\section*{Current-induced base width above the Kirk threshold}

\subsection*{1. Geometry, signs and premises}

An npn transistor has a lightly doped n$^-$ collector of width $W_C$ between the p-type base and an n$^+$ subcollector. The coordinate $x$ runs from the base--collector junction, $x=0$, to the n$^-$/n$^+$ interface, $x=W_C$. Electrons travel towards $+x$. The symbol $J_C>0$ denotes the magnitude of the collector current density, and $q>0$ is the elementary charge.

In the collector under reverse bias the electric field $\mathcal{E}_x$ points from the n$^+$ side to the base, towards $-x$. The derivation uses
\begin{equation}
F(x)=-\mathcal{E}_x(x)=\frac{d\psi}{dx},
\label{eq:F}
\end{equation}
where $\psi$ is the electrostatic potential. A positive $F$ drives electrons towards $+x$ and holes towards $-x$.

Premises:
\begin{enumerate}
\item The problem is one-dimensional and stationary. The donor density $N_C$ and the permittivity $\varepsilon$ are uniform in the n$^-$ layer, and all donors are ionised.
\item In the space-charge layer the electrons move at the saturated velocity $v_s$, and they carry the whole current by drift.
\item The space-charge layer contains no holes. Generation by impact ionisation is left out.
\item The voltage $V=V_{CB}+V_{bi}>0$ falls entirely across the n$^-$ layer. Here $V_{CB}$ is the reverse bias of the junction and $V_{bi}$ its built-in potential. The base, the subcollector and the contacts take no part of $V$.
\item Where holes enter the collector, they form a quasi-neutral region, the current-induced base. Its field is set to zero, and its boundary with the space-charge layer is sharp.
\item The germanium profile leaves no valence-band barrier between the base and the induced base, so holes can pass from one to the other.
\end{enumerate}

\subsection*{2. Space charge at a given current}

By premise 2, $J_C=q\,n\,v_s$, so the electron density in the space-charge layer is
\begin{equation}
n=\frac{J_C}{q v_s}.
\label{eq:n}
\end{equation}
It is independent of $x$, because $J_C$ and $v_s$ are. The charge density is $q(N_C-n)$, and Gauss's law reads
\begin{equation}
\frac{d\mathcal{E}_x}{dx}=\frac{q(N_C-n)}{\varepsilon}.
\end{equation}
With $F=-\mathcal{E}_x$ and (\ref{eq:n}),
\begin{equation}
\frac{dF}{dx}=a,\qquad
a=\frac{1}{\varepsilon}\left(\frac{J_C}{v_s}-qN_C\right).
\label{eq:a}
\end{equation}
The field is linear in $x$. Its slope vanishes at the current density
\begin{equation}
J_0=q v_s N_C ,
\label{eq:J0}
\end{equation}
at which the electrons compensate the donors. In terms of $J_0$,
\begin{equation}
a=\frac{J_C-J_0}{\varepsilon v_s}.
\label{eq:aJ}
\end{equation}

\subsection*{3. Fully depleted collector and the place of the peak field}

Let the space-charge layer first fill the whole n$^-$ layer. Integration of (\ref{eq:a}) gives $F(x)=F(0)+ax$. By (\ref{eq:F}) and premise 4,
\begin{equation}
V=\int_0^{W_C}F\,dx=F(0)\,W_C+\frac{aW_C^2}{2}.
\label{eq:Vfull}
\end{equation}
Solving for $F(0)$ and inserting it,
\begin{equation}
F(x)=\frac{V}{W_C}+a\left(x-\frac{W_C}{2}\right).
\label{eq:Ffull}
\end{equation}
The values at the two ends are
\begin{equation}
F(0)=\frac{V}{W_C}-\frac{aW_C}{2},\qquad
F(W_C)=\frac{V}{W_C}+\frac{aW_C}{2}.
\label{eq:ends}
\end{equation}
Three cases follow while both ends have $F\ge 0$:
\begin{itemize}
\item $J_C<J_0$: $a<0$, and the peak field lies at the base side, $x=0$.
\item $J_C=J_0$: $a=0$, and the field has the uniform value $V/W_C$.
\item $J_C>J_0$: $a>0$, and the peak field lies at the n$^-$/n$^+$ interface, $x=W_C$.
\end{itemize}
The peak thus changes sides at $J_0$. The base begins to widen at a higher current density, which the next section determines.

\subsection*{4. The Kirk threshold}

As $J_C$ rises above $J_0$ at fixed $V$, the slope $a$ grows and $F(0)$ falls. The threshold $J_K$ is defined by $F(0)=0$. From (\ref{eq:ends}) this requires
\begin{equation}
a_K=\frac{2}{W_C^2}\,V .
\end{equation}
With (\ref{eq:aJ}), $J_K-J_0=\varepsilon v_s a_K$, so
\begin{equation}
J_K=q v_s N_C+\frac{2\varepsilon v_s V}{W_C^2}
= q v_s\left(N_C+\frac{2\varepsilon V}{qW_C^2}\right).
\label{eq:JK}
\end{equation}
The second term is positive, hence $J_K>J_0$. At $J_C=J_K$ the field profile is a triangle with its zero at $x=0$ and its maximum, twice $V/W_C$, at $x=W_C$.

\subsection*{5. Why a hole-free collector cannot persist above threshold}

For $J_C>J_K$ the slope satisfies $a>a_K$. If the whole collector were still free of holes, (\ref{eq:ends}) would give
\begin{equation}
F(0)=\frac{V}{W_C}-\frac{aW_C}{2}<0 .
\end{equation}
Then $\mathcal{E}_x(0)>0$, and the force on holes at the junction would point from the base into the collector. Holes would enter, which contradicts the assumed absence of holes.

By premise 5 the holes that enter neutralise a region $0\le x\le W_{CIB}$. Its hole density obeys
\begin{equation}
p=n-N_C ,
\end{equation}
and its field is zero. At the edge $x=W_{CIB}$ the electron density is matched to the value (\ref{eq:n}) of the adjoining layer. The hole density on the neutral side of the edge is then
\begin{equation}
p(W_{CIB})=\frac{J_C-J_0}{q v_s}>0 ,
\end{equation}
so neutrality can be met there with a positive hole density.

\subsection*{6. Width of the induced base}

The remaining space-charge layer occupies $W_{CIB}\le x\le W_C$. Premises 2 and 3 apply in it, so its slope is $a$ from (\ref{eq:a}). No sheet charge sits at $x=W_{CIB}$, so $F$ is continuous there and starts from zero:
\begin{equation}
F(x)=
\begin{cases}
0, & 0\le x\le W_{CIB},\\
a\,(x-W_{CIB}), & W_{CIB}\le x\le W_C .
\end{cases}
\label{eq:Fcib}
\end{equation}
In the layer $F>0$ beyond the edge. This field pushes holes back towards the base, which agrees with premise 3.

The voltage condition becomes
\begin{equation}
V=\int_{W_{CIB}}^{W_C}a\,(x-W_{CIB})\,dx
=\frac{a}{2}\,(W_C-W_{CIB})^2 .
\label{eq:Vcib}
\end{equation}
As $W_{CIB}$ goes from $0$ to $W_C$, the right-hand side falls steadily from $aW_C^2/2$, which exceeds $V$ above threshold, to zero. One solution therefore exists in this interval, and no second one. Since $W_C-W_{CIB}>0$, the positive root applies:
\begin{equation}
W_C-W_{CIB}=\sqrt{\frac{2}{a}\,V}
=\sqrt{\frac{2\varepsilon v_s V}{J_C-J_0}} .
\label{eq:layer}
\end{equation}
The voltage is now expressed through the threshold. Equation (\ref{eq:JK}) gives $2\varepsilon v_s V=W_C^2\,(J_K-J_0)$, and substitution yields
\begin{equation}
\boxed{\;
W_{CIB}=W_C\left[1-\sqrt{\frac{J_K-q v_s N_C}{J_C-q v_s N_C}}\;\right],
\qquad J_C\ge J_K .\;}
\label{eq:WCIB}
\end{equation}
At $J_C=J_K$ the root equals 1 and $W_{CIB}=0$, so the result joins the fully depleted case continuously.

\subsection*{7. Peak field}

By (\ref{eq:Fcib}) the field rises up to $x=W_C$. Its maximum $E_m$ lies at the n$^-$/n$^+$ interface, where it has been since $J_C$ passed $J_0$. With (\ref{eq:layer}),
\begin{equation}
E_m=a\,(W_C-W_{CIB})=a\sqrt{\frac{2}{a}\,V}=\sqrt{2aV},
\end{equation}
and with $a$ from (\ref{eq:a}),
\begin{equation}
\boxed{\;
E_m=\sqrt{\frac{2}{\varepsilon}\,V\left(\frac{J_C}{v_s}-qN_C\right)},
\qquad V=V_{CB}+V_{bi}.\;}
\label{eq:Em}
\end{equation}
The triangle also gives the equivalent form
\begin{equation}
E_m=\frac{2}{W_C-W_{CIB}}\,V .
\label{eq:Emtri}
\end{equation}
At fixed $V$, the shrinking of the space-charge layer and the rise of the peak field are thus the same statement.

\subsection*{8. Consequences}

\paragraph{Scaled form.} Define the reduced current
\begin{equation}
u=\frac{J_C-J_0}{J_K-J_0}\ge 1 .
\end{equation}
Then
\begin{equation}
\frac{W_{CIB}}{W_C}=1-\frac{1}{\sqrt{u}},\qquad
\frac{E_m W_C}{V}=2\sqrt{u}.
\end{equation}
Half of the collector has become base at $u=4$, that is at $J_C=J_0+4(J_K-J_0)$. The peak field is then twice its value at threshold. For $u\to\infty$ the induced base approaches the full width $W_C$.

\paragraph{Onset.} Differentiation of (\ref{eq:WCIB}) at fixed $V$ gives
\begin{equation}
\frac{\partial W_{CIB}}{\partial J_C}
=\frac{W_C}{2}\,\frac{(J_K-J_0)^{1/2}}{(J_C-J_0)^{3/2}} .
\end{equation}
Just above threshold this equals
\begin{equation}
\left.\frac{\partial W_{CIB}}{\partial J_C}\right|_{J_K^+}
=\frac{W_C}{2(J_K-J_0)}=\frac{W_C^3}{4\varepsilon v_s V}.
\label{eq:onset}
\end{equation}
Below threshold the derivative is zero. The width is continuous at $J_K$, while its slope jumps. The slope is largest at the onset and decreases as $J_C$ grows.

\paragraph{Bias.} At fixed $J_C>J_K$, (\ref{eq:layer}) gives
\begin{equation}
\frac{\partial W_{CIB}}{\partial V}=-\frac{1}{2}\,\frac{W_C-W_{CIB}}{V}<0 .
\end{equation}
A larger reverse bias pushes the edge of the induced base back towards the junction. The edge reaches $x=0$ when $V$ equals
\begin{equation}
V_K=\frac{aW_C^2}{2}=\frac{(J_C-J_0)\,W_C^2}{2\varepsilon v_s}.
\label{eq:VK}
\end{equation}
For $V\le V_K$ the width can also be written $W_{CIB}=W_C\,(1-\sqrt{V/V_K})$.

\paragraph{Collector width.} The right-hand sides of (\ref{eq:layer}) and (\ref{eq:Em}) do not contain $W_C$. At fixed $J_C$, $V$ and $N_C$ above threshold, extra collector width goes entirely into the induced base and leaves the peak field unchanged.

\paragraph{Collector doping.} At fixed $J_C$, $V$ and $W_C$,
\begin{equation}
\frac{\partial W_{CIB}}{\partial N_C}
=-\frac{q\,(W_C-W_{CIB})}{2\,(J_C/v_s-qN_C)}<0 .
\end{equation}
More donors compensate more of the electron charge. The slope $a$ falls, the space-charge layer widens, and $E_m$ decreases.

\subsection*{9. Numerical illustration: a model high-voltage SiGe HBT}

The collector has $W_C=0.5$ $\mu$m and $N_C=3 \times 10^{16}$ cm$^{-3}$. The remaining parameters are assumed for the model: relative permittivity 12, saturated velocity $v_s=0.100$ $\mu$m/ps, built-in potential $V_{bi}=0.8$ V, reverse bias $V_{CB}=6$ V and collector current density $J_C=1.5$ mA/$\mu$m$^2$. The results are those of the model.

\textbf{Step 1: voltage.} The space-charge layer carries $V=V_{CB}+V_{bi}=6.80$ V.

\textbf{Step 2: characteristic currents.} From (\ref{eq:J0}) and (\ref{eq:JK}),
\begin{equation}
J_0=0.481\ \mathrm{mA/\mu m^2},\qquad
J_K=1.06\ \mathrm{mA/\mu m^2}.
\end{equation}
The chosen $J_C$ exceeds $J_K$, so an induced base exists.

\textbf{Step 3: width.} The reduced current is $u=1.76$. Equation (\ref{eq:WCIB}) gives
\begin{equation}
W_{CIB}=0.123\ \mathrm{\mu m},\qquad
W_C-W_{CIB}=0.377\ \mathrm{\mu m}.
\end{equation}
The induced base takes up 24.7 per cent of the collector.

The collector current density $J_C$ is varied in the plot of $W_{CIB}$ for three reverse biases, with $W_C=0.5$ $\mu$m, $N_C=3 \times 10^{16}$ cm$^{-3}$, $v_s=0.100$ $\mu$m/ps, $V_{bi}=0.8$ V and relative permittivity 12 held fixed. Each curve stays at zero beyond $J_0$, leaves it with a kink at its own $J_K$, and rises most steeply there. A larger reverse bias moves the onset to higher current and leaves a narrower induced base at a given $J_C$ above threshold.

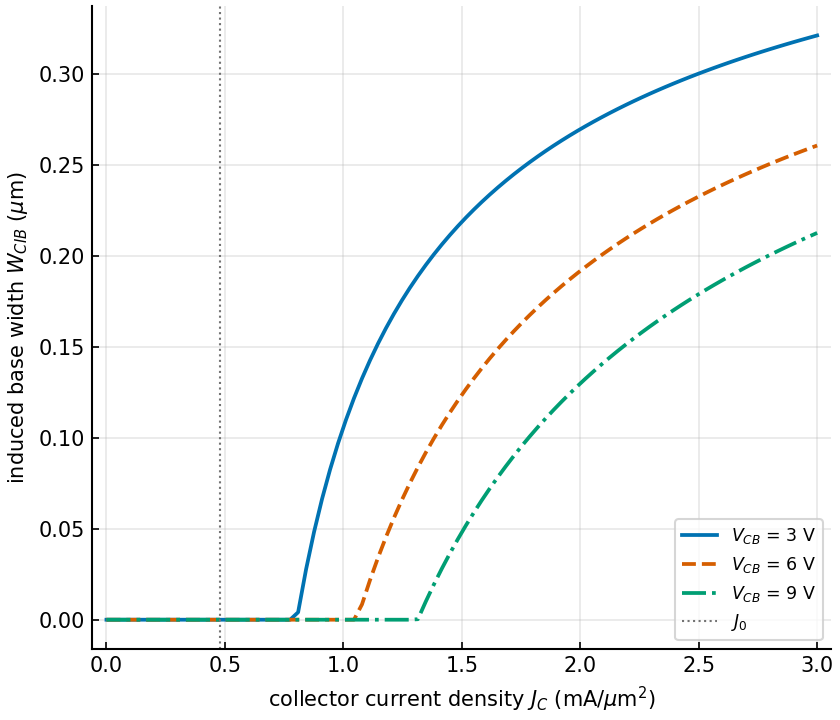

\textbf{Step 4: peak field.} Equation (\ref{eq:Em}) gives
\begin{equation}
E_m=36.1\ \mathrm{V/\mu m}
\end{equation}
at the n$^-$/n$^+$ interface. At the threshold current and the same voltage the peak, twice $V/W_C$, is 27.2 V/$\mu$m.

\textbf{Step 5: voltage check.} The area of the field triangle, $E_m(W_C-W_{CIB})/2=6.80$ V, reproduces $V$.

\textbf{Step 6: bias that removes the induced base.} At the same $J_C$, (\ref{eq:VK}) gives $V_K=12.0$ V. Within the model, the edge returns to the junction at a reverse bias $V_{CB}=V_K-V_{bi}=11.2$ V.